# Gap radius and force around a particle under a chucked wafer

## Problem

A silicon wafer with (001) faces has radius $R$ = 150 mm and thickness $t$ = 775 µm. A pressure $p$ = 80 kPa presses it onto a flat chuck. A particle of height $h$ = 1 µm lies between the chuck and the back face, at the centre of the wafer.

The elastic constants of silicon are compiled values (Oses 2018, temperature not stated):

| Constant | Value |
|---|---|
| $C_{11}$ | 165.64 GPa |
| $C_{12}$ | 63.94 GPa |
| $C_{44}$ | 79.51 GPa |

Let $r$ be the distance from the particle and $w$ the deflection of the wafer, counted positive away from the chuck. Use the following model.

1. The wafer is a linear elastic Kirchhoff plate. Normals to its midplane stay straight and normal to it, each layer is in plane stress, the midplane does not stretch, and both faces follow the deflection $w$. This is the thin-plate, small-deflection model, taken for $h \ll t \ll a$, where $a$ is the radius of the gap.
2. The chuck is rigid and flat, so $w \ge 0$. It exerts neither friction nor adhesion.
3. The pressure $p$ is the difference between the pressures on the front and the back. It is uniform and has the same value over the gap as elsewhere. The weight of the wafer is left out.
4. The particle is a rigid point support that does not indent the wafer or the chuck, so $w(0) = h$.
5. The deflection is taken to depend on $r$ alone. The wafer is lifted on a disc $r < a$, with $a < R$, and lies on the chuck outside it.

**Tasks**

- (a) Find the bending stiffness $D$ that governs an axisymmetric deflection of this wafer.
- (b) Derive the gap radius $a$, the shape $w(r)$ and the force $F$ on the particle.
- (c) Evaluate $a$ and $F$, and find where the rest of the load on the lifted disc goes.
- (d) Find the region in which the front face is raised by more than a flatness tolerance $\delta$ = 50 nm.
- (e) Find how $a$ and $F$ respond to a higher clamping pressure.
- (f) Find the mean stress under the particle for an assumed circular footprint of diameter $d$ = 1 µm, and state what follows for premise 4.

## Solution

### (a) Bending stiffness

Put $x$ and $y$ along the cube axes in the wafer plane and measure $z$ from the midplane. Plane stress, $\sigma_{zz} = 0$, gives $\varepsilon_{zz} = -(C_{12}/C_{11})(\varepsilon_{xx} + \varepsilon_{yy})$. Eliminating $\varepsilon_{zz}$ from Hooke's law leaves the in-plane stiffnesses

$$Q_{11} = C_{11} - \frac{C_{12}^2}{C_{11}}, \qquad Q_{12} = C_{12} - \frac{C_{12}^2}{C_{11}},$$

while the shear stiffness remains $C_{44}$. With $\varepsilon_{xy}$ the tensor shear strain, the elastic energy per volume is

$$\tfrac12\left[Q_{11}(\varepsilon_{xx}^2 + \varepsilon_{yy}^2) + 2Q_{12}\,\varepsilon_{xx}\varepsilon_{yy} + 4C_{44}\,\varepsilon_{xy}^2\right].$$

In a Kirchhoff plate $\varepsilon_{ij} = -z\,w_{ij}$, where the subscripts on $w$ denote second derivatives. The integral of $z^2$ through the thickness is $t^3/12$, so the energy per area is

$$e = \frac{t^3}{24}\left[Q_{11}(w_{xx}^2 + w_{yy}^2) + 2Q_{12}\,w_{xx}w_{yy} + 4C_{44}\,w_{xy}^2\right].$$

An axisymmetric deflection has the principal curvatures $w''$ and $w'/r$, with primes denoting $d/dr$. Call their half sum $s$ and their half difference $m$. At the polar angle $\theta$ from the $x$ axis,

$$w_{xx} = s + m\cos 2\theta, \qquad w_{yy} = s - m\cos 2\theta, \qquad w_{xy} = m\sin 2\theta .$$

The total energy contains an integral over $\theta$, so $e$ may be replaced by its angular mean $\bar e$. Both $\cos^2 2\theta$ and $\sin^2 2\theta$ average to 1/2. Using $s = \tfrac12\nabla^2 w$ and $m^2 = s^2 - w'w''/r$ gives

$$\bar e = \frac{D}{2}\,(\nabla^2 w)^2 - \frac{t^3}{24}\,(Q_{11} - Q_{12} + 2C_{44})\,\frac{w'w''}{r},$$

where

$$D = \frac{\bar Q\,t^3}{12}, \qquad \bar Q = \frac{3Q_{11} + Q_{12} + 2C_{44}}{4}. \tag{1}$$

A conical tip at $r = 0$ or a kink at $r = a$ would cost infinite bending energy, so $w'(0) = w'(a) = 0$. The second term of $\bar e$ then contributes nothing to the total energy, because

$$\int_0^a \frac{w'w''}{r}\,2\pi r\,dr = \pi\left[w'^2\right]_0^a = 0 .$$

The single stiffness $D$ therefore governs the problem. The data give $Q_{11}$ = 141.0 GPa, $Q_{12}$ = 39.26 GPa and $\bar Q$ = 155.3 GPa, so

$D$ = (1.553 × 10¹¹ Pa) × (4.655 × 10⁻¹⁰ m³) / 12 = **6.02 N m**.

### (b) Gap radius, shape and force

**Energy and plate equation.** Lifting the wafer stores bending energy and does work against the pressure, equal to $p$ times the gap volume. The potential energy relative to the flat wafer is

$$U = \int_0^a \left[\frac{D}{2}(\nabla^2 w)^2 + p\,w\right] 2\pi r\,dr . \tag{2}$$

For a fixed trial radius $a$, the Euler–Lagrange equation of (2) is

$$D\,\nabla^4 w = -p \qquad (0 < r < a).$$

Introduce the scaled radius $\rho = r/a$ and the length

$$q = \frac{p\,a^4}{64D}.$$

Since $\nabla^4 r^4 = 64$, the general axisymmetric solution is

$$w = -q\rho^4 + c_0 + c_1\rho^2 + c_2\,\rho^2\ln\rho + c_3\ln\rho .$$

The condition $w(0) = h$ requires $c_3 = 0$ and $c_0 = h$. Then $w(a) = 0$ gives $c_1 = q - h$, and $w'(a) = 0$ gives $c_2 = 2(h + q)$. Collecting terms,

$$w = (h + q)\,g(\rho) - q\,f(\rho), \tag{3}$$

with

$$g = 1 - \rho^2 + 2\rho^2\ln\rho, \qquad f = (1 - \rho^2)^2 .$$

**Choice of the radius.** Equation (3) is a family of shapes, one for each $a$. The wafer takes the member of lowest energy that does not penetrate the chuck.

With respect to $\rho$, the Laplacians of the two functions are $\nabla_\rho^2 g = 4 + 8\ln\rho$ and $\nabla_\rho^2 f = 16\rho^2 - 8$. The energy needs five integrals:

| Integrand $X$ | $\int_0^1 X\,\rho\,d\rho$ |
|---|---|
| $(\nabla_\rho^2 g)^2$ | 8 |
| $(\nabla_\rho^2 g)(\nabla_\rho^2 f)$ | 8 |
| $(\nabla_\rho^2 f)^2$ | 32/3 |
| $g$ | 1/8 |
| $f$ | 1/6 |

Inserting (3) into (2) and writing $p = 64Dq/a^4$ gives the bending part and the pressure part,

$$U_b = \frac{8\pi D}{a^2}\left(h^2 + \frac{q^2}{3}\right), \qquad U_p = \frac{8\pi D}{a^2}\left(2hq - \frac{2q^2}{3}\right).$$

Their sum is

$$U = \frac{8\pi D}{a^2}\left(h^2 + 2hq - \frac{q^2}{3}\right). \tag{4}$$

Differentiating with $dq/da = 4q/a$ gives

$$\frac{dU}{da} = -\frac{16\pi D}{a^3}\,(h - q)^2 .$$

This derivative is nowhere positive, so widening the gap lowers the energy. The chuck sets the limit. From (3), the curvature at the edge of the gap is

$$w''(a) = \frac{4(h - q)}{a^2}.$$

For $q > h$ it is negative. Because $w$ and $w'$ vanish at the edge, $w$ would then be negative just inside it, against premise 2. The largest radius not excluded in this way has $q = h$, where the wafer meets the chuck with zero curvature and hence zero bending moment. Solving $q = h$ for the radius gives

$$\boxed{a = \left(\frac{64\,D\,h}{p}\right)^{1/4}} \tag{5}$$

and (3) becomes

$$w = h\left(1 - \rho^4 + 4\rho^2\ln\rho\right). \tag{6}$$

It remains to check that this shape clears the chuck over the whole disc. Its slope is

$$w' = \frac{4h\rho}{a}\left(1 - \rho^2 + \ln\rho^2\right).$$

The inequality $\ln y < y - 1$ for $0 < y < 1$ makes the bracket negative. The deflection thus falls monotonically from $h$ at the centre to zero at the edge, and it is positive in between. Shape (6) is admissible and has the lowest energy among the admissible members of the family.

**Force.** The particle pushes up on the plate with the point force $F$, and the pressure pushes down on a disc of radius $r$ with the force $\pi p r^2$. Integrating the plate equation over that disc, with the point force included in the load, gives by the divergence theorem

$$2\pi r D\,\frac{d}{dr}\nabla^2 w = F - \pi p r^2 .$$

For shape (3) the left side equals $16\pi D(h + q)/a^2 - \pi p r^2$. With $q = h$ this gives $F = 32\pi Dh/a^2$, and (5) turns it into

$$\boxed{F = \frac{\pi}{2}\,p\,a^2 = 4\pi\sqrt{D\,h\,p}} \tag{7}$$

The energy gives a second route to the force. At $q = h$, equation (4) reads

$$U = \frac{64\pi D h^2}{3a^2} = \frac{8\pi}{3}\sqrt{Dp}\;h^{3/2}.$$

Raising the support by $dh$ takes the work $F\,dh$, so $F = dU/dh = 4\pi\sqrt{Dhp}$, in agreement with (7).

### (c) Numerical values and load balance

With $D$ in N m, $h$ in m and $p$ in N/m², the combination $Dh/p$ has the unit m⁴ and $Dhp$ has the unit N². For the radius,

$Dh/p$ = (6.02 N m) × (1.00 × 10⁻⁶ m) / (80000 N/m²) = 7.53 × 10⁻¹¹ m⁴,

$a$ = (64 × 7.53 × 10⁻¹¹ m⁴)$^{1/4}$ = **8.33 mm**.

For the force,

$Dhp$ = (6.02 N m) × (1.00 × 10⁻⁶ m) × (80000 N/m²) = 0.482 N²,

$F$ = $4\pi$ × 0.694 N = **8.72 N**.

The gap radius is 8300 times the particle height. The ratios that enter premises 1 and 5 are $h/t$ = 0.0013, $t/a$ = 0.093 and $a/R$ = 0.056. Each is below 1/10, so the lengths are ordered as $h < t < a < R$, as the model requires.

The pressure loads the lifted disc with $\pi p a^2$ = 17.4 N. By (7) the particle carries half of this. Outside the gap the wafer is flat and the chuck balances the pressure point by point, so the other half acts on the contact circle $r = a$. The chuck supports it there with the line load

$$n = \frac{\pi p a^2 - F}{2\pi a} = \frac{p\,a}{4},$$

which is $n$ = (80000 N/m²) × (0.00833 m) / 4 = 167 N/m.

### (d) Region outside the flatness tolerance

By premise 1 the front face carries the bump (6). Since $w$ falls monotonically and $\delta < h$, the tolerance is exceeded on a single disc, of radius $r_\delta = \rho_\delta\,a$, where

$$1 - \rho_\delta^4 + 4\rho_\delta^2\ln\rho_\delta = \frac{\delta}{h}.$$

For $\delta/h$ = 0.050 the numerical root is $\rho_\delta$ = 0.720. Hence

$r_\delta$ = 0.720 × 8.33 mm = **6.00 mm**,

and the area outside the tolerance is $\pi r_\delta^2$ = 113 mm². The same equation with 1/2 on the right side places the half height of the bump at $\rho$ = 0.333, or $r$ = 2.77 mm.

### (e) Higher clamping pressure

At fixed $D$ and $h$, equations (5) and (7) give $a \propto p^{-1/4}$ and $F \propto p^{1/2}$. The height of the bump stays $h$, because the support is rigid. Halving the gap radius takes 16 times the pressure, 1.28 MPa, and raises the force fourfold, to 34.9 N.

If the pressure is produced by pumping out the back of the wafer against surroundings at one standard atmosphere, $p$ cannot exceed 101.3 kPa. At that limit the gap radius is 7.85 mm and the force is 9.82 N. A complete vacuum behind the wafer therefore narrows the gap by 5.7 percent.

The bump keeps its height and narrows only slowly as the pressure rises, as the profiles (6) show for $p$ = 80 kPa, one atmosphere and 1.28 MPa at fixed $h$ = 1 µm and $D$ = 6.02 N m. Each profile meets the chuck with zero slope and curvature, so it drops below the tolerance $\delta$ = 50 nm well inside the gap. At 80 kPa this happens at $r$ = 6.00 mm, while the gap extends to $a$ = 8.33 mm.

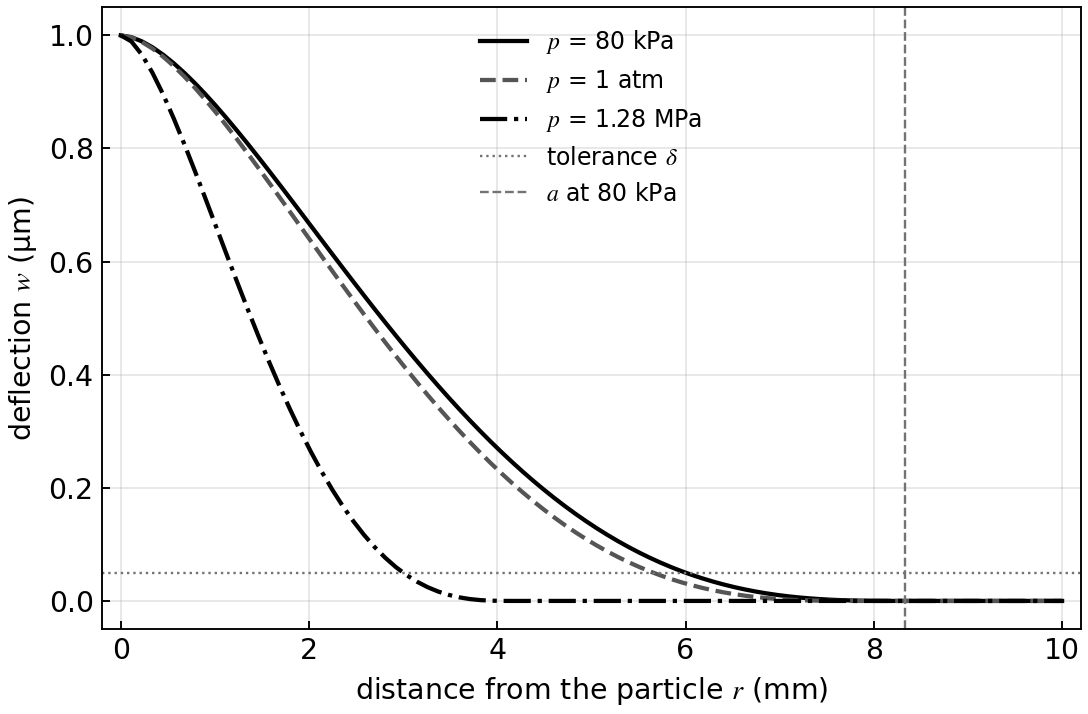

### (f) Stress under the particle

Spread over the assumed footprint, the force gives the mean stress

$$\sigma = \frac{4F}{\pi d^2},$$

which is $\sigma$ = 8.72 N / (7.85 × 10⁻¹³ m²) = 1.11 × 10⁴ GPa, or 67 times $C_{11}$.

The ratio $\sigma/C_{11}$ is the scale of the strain that linear elasticity would assign to the silicon at the contact, and here it exceeds 10. A back face with this stiffness cannot carry the force on so small a footprint without deforming, as premise 4 demands. The values in (c) to (e) are therefore those of the rigid-support model, in which the full height 1 µm survives under load.

The derivation used the particle in two ways: as a point force, and through the lift $w(0)$. If the particle flattens or sinks in while still acting as a point support, equations (5) to (7) hold with $h$ read as the lift that remains under load, provided that the gap radius for this lift still satisfies $t \ll a$, as premise 1 requires.

Both $a \propto h^{1/4}$ and $F \propto h^{1/2}$ increase with the lift, and the lift cannot exceed the unloaded height of the particle. Within the plate model, $a$ = 8.33 mm and $F$ = 8.72 N are thus the values for a rigid support and upper bounds for a yielding support of the same initial height.